# Van Kampen's cumulant expansion and the energetic instability of the random-frequency oscillator

## Statement

Let a vector $u(t)$ obey the linear equation

$$\dot u=[A_0+\alpha A_1(t)]\,u ,$$

where $A_0$ is a constant matrix, $A_1(t)$ a dimensionless random matrix and $\alpha>0$ a rate. Angular brackets denote the average over realisations of the noise. The premises are:

1. $A_1(t)$ is stationary, has zero mean and is bounded, with a norm of order one. The initial value $u(0)$ is independent of it. Each realisation is piecewise continuous, so the ordinary rules of calculus apply.
2. The noise has a correlation time $\tau_c$. If the times in a moment of the elements of $A_1$ fall into an earlier and a later group separated by a gap $d$, the moment differs from the product of the moments of the two groups by at most a constant times $e^{-d/\tau_c}$. The constant may depend on the order of the moment.
3. The product of norms $\|e^{sA_0}\|\,\|e^{-sA_0}\|$ is bounded for all real $s$.
4. The noise is weak, $\alpha\tau_c\ll1$, and the times considered satisfy $t\gg\tau_c$.

**Equation for the mean.** To order $\alpha^2\tau_c$ in the generator,

$$\frac{d\langle u\rangle}{dt}=(A_0+K)\langle u\rangle,\qquad K=\alpha^2\int_0^\infty\big\langle A_1(t)\,e^{sA_0}A_1(t-s)\big\rangle\,e^{-sA_0}\,ds .\tag{1}$$

The matrix $K$ is the first term of a formal series whose term of order $n$ is bounded by a constant times $\alpha^n\tau_c^{\,n-1}$.

**Random-frequency oscillator.** Let a particle of mass $m$ obey

$$\ddot x+\gamma\dot x+\omega_0^2[1+\xi(t)]\,x=0,\qquad 0\le\gamma<2\omega_0 .$$

The noise $\xi$ has variance $\sigma^2$, and $\xi/\sigma$ satisfies premises 1 and 2. Its correlation function and its two-sided spectrum in angular frequency are

$$C(s)=\langle\xi(t)\xi(t-s)\rangle,\qquad S(\omega)=\int_{-\infty}^{\infty}C(s)\cos\omega s\,ds .$$

The energy is defined with the unperturbed frequency, $E=\tfrac12m(\dot x^2+\omega_0^2x^2)$. Put $\Omega=(\omega_0^2-\gamma^2/4)^{1/2}$ and $\alpha=\sigma\omega_0^2/\Omega$. Suppose that $\alpha\tau_c\ll1$, $\alpha^2\tau_c\ll\Omega$, $S(2\Omega)>0$ and $\langle E(0)\rangle>0$. Then at long times $\langle E\rangle\propto e^{\lambda t}$, and to second order in the noise

$$\lambda=\frac{\omega_0^4}{2\Omega^2}\,S(2\Omega)-\gamma .\tag{2}$$

For weak damping, to first order in $\gamma$, this becomes

$$\boxed{\;\lambda=\tfrac12\,\omega_0^2\,S(2\omega_0)-\gamma\;}\tag{3}$$

The oscillator is called energetically unstable when $\lambda>0$.

## Proof of the equation for the mean

### Interaction picture

The substitution $u=e^{tA_0}v$ removes the constant part of the motion:

$$\dot v=\alpha V(t)\,v,\qquad V(t)=e^{-tA_0}A_1(t)\,e^{tA_0}.$$

By premise 3 the elements of $V$ are linear combinations of those of $A_1$ with bounded coefficients. Hence $V$ is bounded, has zero mean and inherits premise 2. Iterating the integrated equation gives $v(t)=Y(t)v(0)$, with

$$Y(t)=1+\alpha\int_0^tdt_1\,V(t_1)+\alpha^2\int_0^tdt_1\int_0^{t_1}dt_2\,V(t_1)V(t_2)+\dots$$

Since $v(0)$ is independent of the noise, $\langle v(t)\rangle=M(t)\langle v(0)\rangle$ with $M=\langle Y\rangle$. The term linear in $\alpha$ averages to zero, which leaves

$$M(t)=1+\alpha^2\int_0^tdt_1\int_0^{t_1}dt_2\,\langle V(t_1)V(t_2)\rangle+\dots$$

The integrand is concentrated in a strip of width $\tau_c$ along $t_1=t_2$, so this term can grow as $\alpha^2\tau_c t$. To obtain terms that stay bounded in time, we expand the generator of $M$.

### Ordered cumulants

Eliminating the initial value through $\langle v(0)\rangle=M^{-1}\langle v(t)\rangle$ gives

$$\frac{d\langle v\rangle}{dt}=k(t)\langle v\rangle,\qquad k=\dot M M^{-1},$$

where the inverse is taken as a power series in $\alpha$. Multiply the two series and split each product of integrals into regions of definite time order. The result has the form

$$k(t)=\sum_{n\ge2}\alpha^n\int_{t>t_1>\dots>t_{n-1}>0}\kappa_n(t,t_1,\dots,t_{n-1})\,dt_1\cdots dt_{n-1}.$$

The kernels $\kappa_n$ are the ordered cumulants. Each is a sum of products of moments in which every time occurs once. With $0,1,2,3$ standing for $V(t),V(t_1),V(t_2),V(t_3)$,

$$\kappa_2=\langle01\rangle,\qquad\kappa_3=\langle012\rangle,$$

$$\kappa_4=\langle0123\rangle-\langle01\rangle\langle23\rangle-\langle02\rangle\langle13\rangle-\langle03\rangle\langle12\rangle .$$

The three subtracted terms come from the product of the second-order terms of $\dot M$ and $M^{-1}$. They correspond to the three positions that the integration time of the first factor can take relative to the two ordered times of the second.

### Size of the terms

Choose a gap between two consecutive times of $\kappa_n$, and suppose first that the noise after the gap is independent of the noise before it. Replace $\alpha$ by a deterministic function $\alpha(t)$ that vanishes inside the gap and is arbitrary elsewhere. This turns $\alpha^n$ into $\alpha(t)\alpha(t_1)\cdots\alpha(t_{n-1})$ under the integral and leaves the kernels unchanged.

The propagator is then a product of two independent factors, $Y=Y_{\rm late}Y_{\rm early}$. Its mean is $M=M_{\rm late}M_{\rm early}$, and the early factor is constant after the gap. Therefore

$$k=\dot M_{\rm late}M_{\rm late}^{-1},$$

which does not depend on the function $\alpha(t)$ before the gap. A kernel with times on both sides of the gap must consequently vanish.

Thus $\kappa_n$ is zero when each of its moments is replaced by its factorised form. By premise 2 this replacement changes $\kappa_n$ by at most a constant times $e^{-d/\tau_c}$, and $d$ may be taken as the largest of the $n-1$ gaps. The region in which all gaps are smaller than $d$ has volume $d^{\,n-1}$. The integral of $\|\kappa_n\|$ is therefore at most a constant times

$$\int_0^\infty(n-1)\,s^{n-2}e^{-s/\tau_c}\,ds=(n-1)!\;\tau_c^{\,n-1}.$$

The term of order $n$ in $k$ is thus bounded by a constant times $\alpha^n\tau_c^{\,n-1}$, uniformly in $t$. Each further order carries a further factor $\alpha\tau_c$, and under premise 4 we keep the term $n=2$.

### Return to the original variables

From $\langle u\rangle=e^{tA_0}\langle v\rangle$ it follows that

$$\frac{d\langle u\rangle}{dt}=\big[A_0+e^{tA_0}k(t)\,e^{-tA_0}\big]\langle u\rangle .$$

In the term $n=2$ put $t_1=t-s$. The definition of $V$ gives

$$e^{tA_0}\,V(t)V(t-s)\,e^{-tA_0}=A_1(t)\,e^{sA_0}A_1(t-s)\,e^{-sA_0},$$

to be averaged and integrated over $0<s<t$. By premises 1 to 3 the average is bounded by a constant times $e^{-s/\tau_c}$. Extending the integral to infinity therefore changes the generator by a term of order $\alpha^2\tau_c\,e^{-t/\tau_c}$, which is dropped for $t\gg\tau_c$. Stationarity makes the resulting matrix independent of $t$. This proves (1).

## Proof for the oscillator

### Linear equations for the quadratic variables

The substitution $x=e^{-\gamma t/2}y$ removes the friction term:

$$\ddot y+\Omega^2y=-\Omega f(t)\,y,\qquad f=\frac{\omega_0^2}{\Omega}\,\xi .$$

The energy is quadratic in the coordinate and the velocity, so we apply (1) to the three quadratic variables

$$u_1=\tfrac12m(\dot y^2+\Omega^2y^2),\qquad u_2=\tfrac12m(\dot y^2-\Omega^2y^2),\qquad u_3=m\Omega\,y\dot y .$$

Differentiating them and inserting $\ddot y$ gives a closed linear system:

$$\dot u_1=-fu_3,\qquad\dot u_2=-2\Omega u_3-fu_3,\qquad\dot u_3=2\Omega u_2-f(u_1-u_2).$$

It has the required form, with $\alpha=\sigma\omega_0^2/\Omega$, $A_1=(\xi/\sigma)B$ and

$$A_0=\begin{pmatrix}0&0&0\\0&0&-2\Omega\\0&2\Omega&0\end{pmatrix},\qquad B=\begin{pmatrix}0&0&-1\\0&0&-1\\-1&1&0\end{pmatrix}.$$

### The averaged generator

The free propagator is a rotation through the angle $\theta=2\Omega s$, so premise 3 holds:

$$e^{sA_0}=\begin{pmatrix}1&0&0\\0&\cos\theta&-\sin\theta\\0&\sin\theta&\cos\theta\end{pmatrix}.$$

Matrix multiplication gives first

$$e^{sA_0}Be^{-sA_0}=\begin{pmatrix}0&\sin\theta&-\cos\theta\\\sin\theta&0&-1\\-\cos\theta&1&0\end{pmatrix}$$

and then

$$Be^{sA_0}Be^{-sA_0}=\begin{pmatrix}\cos\theta&-1&0\\\cos\theta&-1&0\\\sin\theta&-\sin\theta&\cos\theta-1\end{pmatrix}.$$

According to (1), $K$ is the integral of this matrix over $s>0$ with the weight $(\omega_0^4/\Omega^2)\,C(s)$. Because $C$ is even, a cosine integral over the half line equals half the spectrum. Three rates appear:

$$\Gamma=\frac{\omega_0^4}{2\Omega^2}S(2\Omega),\qquad\Gamma_0=\frac{\omega_0^4}{2\Omega^2}S(0),\qquad\Delta=\frac{\omega_0^4}{\Omega^2}\int_0^\infty C(s)\sin2\Omega s\,ds .$$

Each is at most of order $\alpha^2\tau_c$. In terms of them,

$$A_0+K=\begin{pmatrix}\Gamma&-\Gamma_0&0\\\Gamma&-\Gamma_0&-2\Omega\\\Delta&2\Omega-\Delta&\Gamma-\Gamma_0\end{pmatrix}.$$

### Eigenvalues

Expanding the determinant $P(\mu)=\det(\mu-A_0-K)$ gives

$$P(\mu)=\mu(\mu+\Gamma_0-\Gamma)^2+4\Omega^2(\mu-\Gamma)-2\Omega\Delta(\mu+\Gamma_0-\Gamma).$$

Without noise this is $\mu^3+4\Omega^2\mu$, with the simple roots $\mu^{(0)}=0,\pm2i\Omega$. The condition $\alpha^2\tau_c\ll\Omega$ makes the three rates small compared with the spacing of these roots. The part of $P$ linear in the rates is

$$P_1(\mu)=2(\Gamma_0-\Gamma)\mu^2-2\Omega\Delta\,\mu-4\Omega^2\Gamma ,$$

and it shifts each root by $-P_1(\mu)/(3\mu^2+4\Omega^2)$, evaluated at $\mu^{(0)}$. The shifted roots are

$$\mu_1=\Gamma,\qquad\mu_\pm=\tfrac12\Gamma-\Gamma_0\pm i\big(2\Omega-\tfrac12\Delta\big).$$

By the Wiener–Khinchin theorem the spectrum of a stationary process is non-negative, so $\Gamma_0\ge0$. Since $\Gamma>0$ by assumption, $\mu_1$ has the largest real part.

To leading order its right and left eigenvectors both point along $u_1$. The identity $u_1^2=u_2^2+u_3^2$ shows that $u_1$ is at least as large as either other component. This mode is therefore present for any initial state of positive mean energy, and $\langle u_1\rangle\propto e^{\Gamma t}$ at long times.

### Growth of the energy

Inserting $\dot x=e^{-\gamma t/2}(\dot y-\gamma y/2)$ into the definition of $E$ gives

$$E=e^{-\gamma t}\Big[u_1-\frac{\gamma}{2\Omega}u_3+\frac{\gamma^2}{4\Omega^2}(u_1-u_2)\Big].$$

The bracket and $u_1$ are both positive definite quadratic forms in $y$ and $\dot y$ with constant coefficients. Each is thus bounded by a constant multiple of the other, and their means have the same growth rate. Hence $\lambda=\Gamma-\gamma$, which is (2).

The damping enters $\Gamma$ through $\Omega=\omega_0-\gamma^2/(8\omega_0)+\dots$, and $S$ is smooth because $C$ decays exponentially. It follows that $\Gamma=\tfrac12\omega_0^2S(2\omega_0)+O(\gamma^2)$, which proves (3).

### Comparison with the mean displacement

Equation (1) also applies to the vector $(\Omega y,\dot y)$. The matrices that take the place of $A_0$ and $B$ are

$$a=\begin{pmatrix}0&\Omega\\-\Omega&0\end{pmatrix},\qquad b=\begin{pmatrix}0&0\\-1&0\end{pmatrix},$$

and with the same angle $\theta=2\Omega s$,

$$b\,e^{sa}\,b\,e^{-sa}=\frac12\begin{pmatrix}0&0\\\sin\theta&\cos\theta-1\end{pmatrix}.$$

Integration with the weight $(\omega_0^4/\Omega^2)\,C(s)$ gives

$$\frac{d^2\langle y\rangle}{dt^2}+\tfrac12(\Gamma_0-\Gamma)\frac{d\langle y\rangle}{dt}+\Omega\big(\Omega-\tfrac12\Delta\big)\langle y\rangle=0 .$$

The solutions oscillate, because the three rates are small compared with $\Omega$. After the factor $e^{-\gamma t/2}$ is restored, the envelope of $\langle x\rangle$ varies as $e^{\lambda_xt}$ with

$$\lambda_x=\tfrac14(\Gamma-\Gamma_0)-\tfrac12\gamma .\tag{4}$$

In the range $\gamma<\Gamma<\Gamma_0+2\gamma$ the mean displacement therefore decays while the mean energy grows. The growth then resides in the spread between realisations.

## Illustration: rubidium atoms in an optical dipole trap

Consider one transverse coordinate of a rubidium atom of mass 87 amu in a Gaussian laser beam. The model potential is proportional to the intensity, whose relative fluctuation is $\xi(t)$:

$$U(x,t)=-U_0\,[1+\xi(t)]\,e^{-2x^2/w^2}.$$

We take $|x|\ll w$ and keep the term quadratic in $x$. This gives the random-frequency oscillator with $\omega_0^2=4U_0/(mw^2)$. The assumed parameters are a depth $U_0/k_B$ of 0.5 mK, a waist $w$ of 0.03 mm and a friction rate $\gamma$ of 0.1 s⁻¹, with no additive random force. All results below belong to this harmonic model.

The intensity noise is modelled as a telegraph process: $\xi$ jumps between $+\sigma$ and $-\sigma$ at the rate $1/(2\tau_c)$. We assume $\sigma$ = 0.01 and $\tau_c$ = 0.02 ms. The number of jumps in an interval is Poisson distributed, so

$$C(s)=\sigma^2e^{-|s|/\tau_c},\qquad S(\omega)=\frac{2\sigma^2\tau_c}{1+\omega^2\tau_c^2}.$$

Jumps in disjoint intervals are independent. The time-ordered moments are therefore $C(t_1-t_2)\,C(t_3-t_4)\cdots$ for even order and zero for odd order, and premise 2 holds.

| Quantity | Value |
|---|---|
| Trap frequency $\omega_0/2\pi$ | 2.32 kHz |
| Expansion parameter $\alpha\tau_c$ | 0.00291 |
| Ratio $\alpha^2\tau_c/\Omega$ | 2.91 × 10⁻⁵ |
| Spectrum $S(2\Omega)$ | 2.99 × 10⁻⁹ s |
| Heating rate $\Gamma$ | 0.317 s⁻¹ |
| Rate $\Gamma_0$ | 0.425 s⁻¹ |
| Energy growth rate $\lambda$, from (2) | 0.217 s⁻¹ |
| Displacement rate $\lambda_x$, from (4) | −0.0769 s⁻¹ |

Both smallness conditions are met, and the weak-damping formula (3) gives the same rate, 0.217 s⁻¹.

For this noise the truncation can be checked directly. Let $u_\pm$ be the mean of $u$ in the state $\xi=\pm\sigma$, multiplied by the probability of that state. Motion within each state and jumps between the states give

$$\dot u_\pm=(A_0\pm\alpha B)\,u_\pm+\frac{u_\mp-u_\pm}{2\tau_c},\qquad\langle u\rangle=u_++u_- .$$

For solutions proportional to $e^{\mu t}$ the determinant of this six-dimensional system must vanish. With $z=\mu+1/\tau_c$ the condition reads

$$\mu z\,(\mu^2+4\Omega^2)(z^2+4\Omega^2)=4\Omega^2\alpha^2(\mu+z)^2 .$$

To order $\alpha^2$ the root that starts from zero is $\mu=\alpha^2\tau_c/(1+4\Omega^2\tau_c^2)$, which equals $\Gamma$. For the assumed parameters the numerical root of the full equation exceeds $\Gamma$ by a relative amount of 9.6 × 10⁻⁶.

The mean energy of the model atom thus grows by a factor $e$ every 4.61 s, while its mean displacement decays with a time constant of 13.0 s. Since $\Gamma\propto\sigma^2$, heating and friction balance at a root-mean-square intensity fluctuation $\sigma\sqrt{\gamma/\Gamma}$ = 0.00562, and below this level the mean energy decays.

For which correlation times does the noise overcome the friction? The plot shows $\Gamma$ and $\Gamma_0$ against $\tau_c$ for the same trap, with $\sigma$ = 0.01 and $\gamma$ = 0.1 s⁻¹: the heating rate peaks at $2\Omega\tau_c=1$ and exceeds $\gamma$, so that the mean energy grows, only for $\tau_c$ between 0.0048 ms and 0.25 ms. Since $\Gamma$ stays below $\Gamma_0$, the mean displacement decays over the whole range, according to (4).

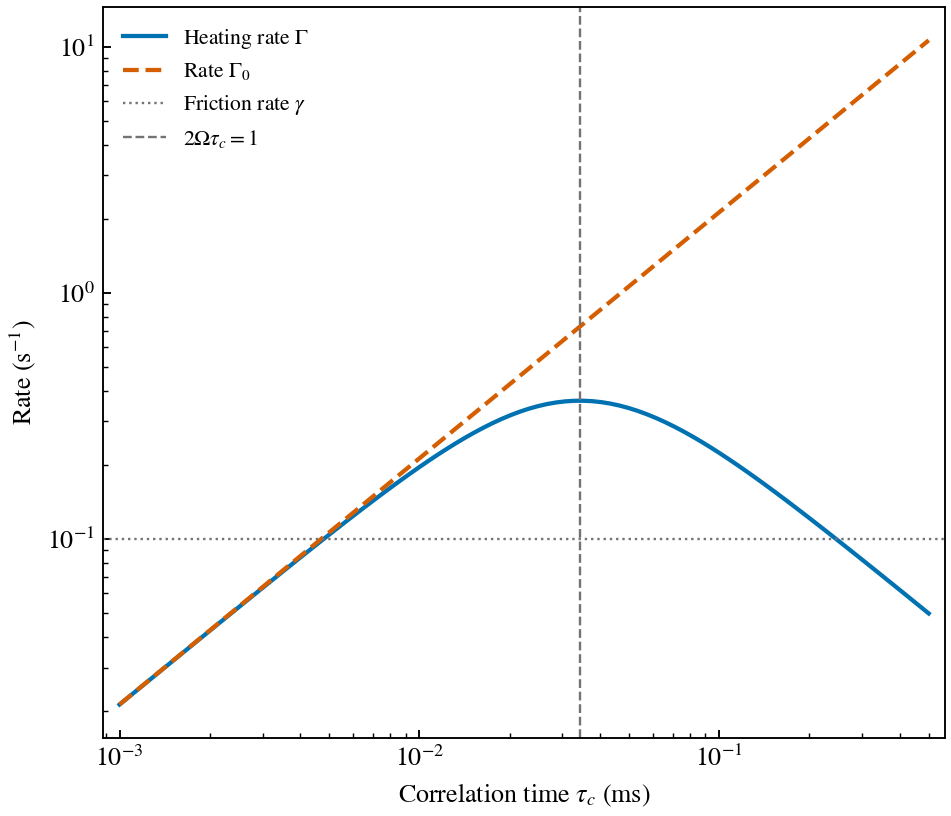

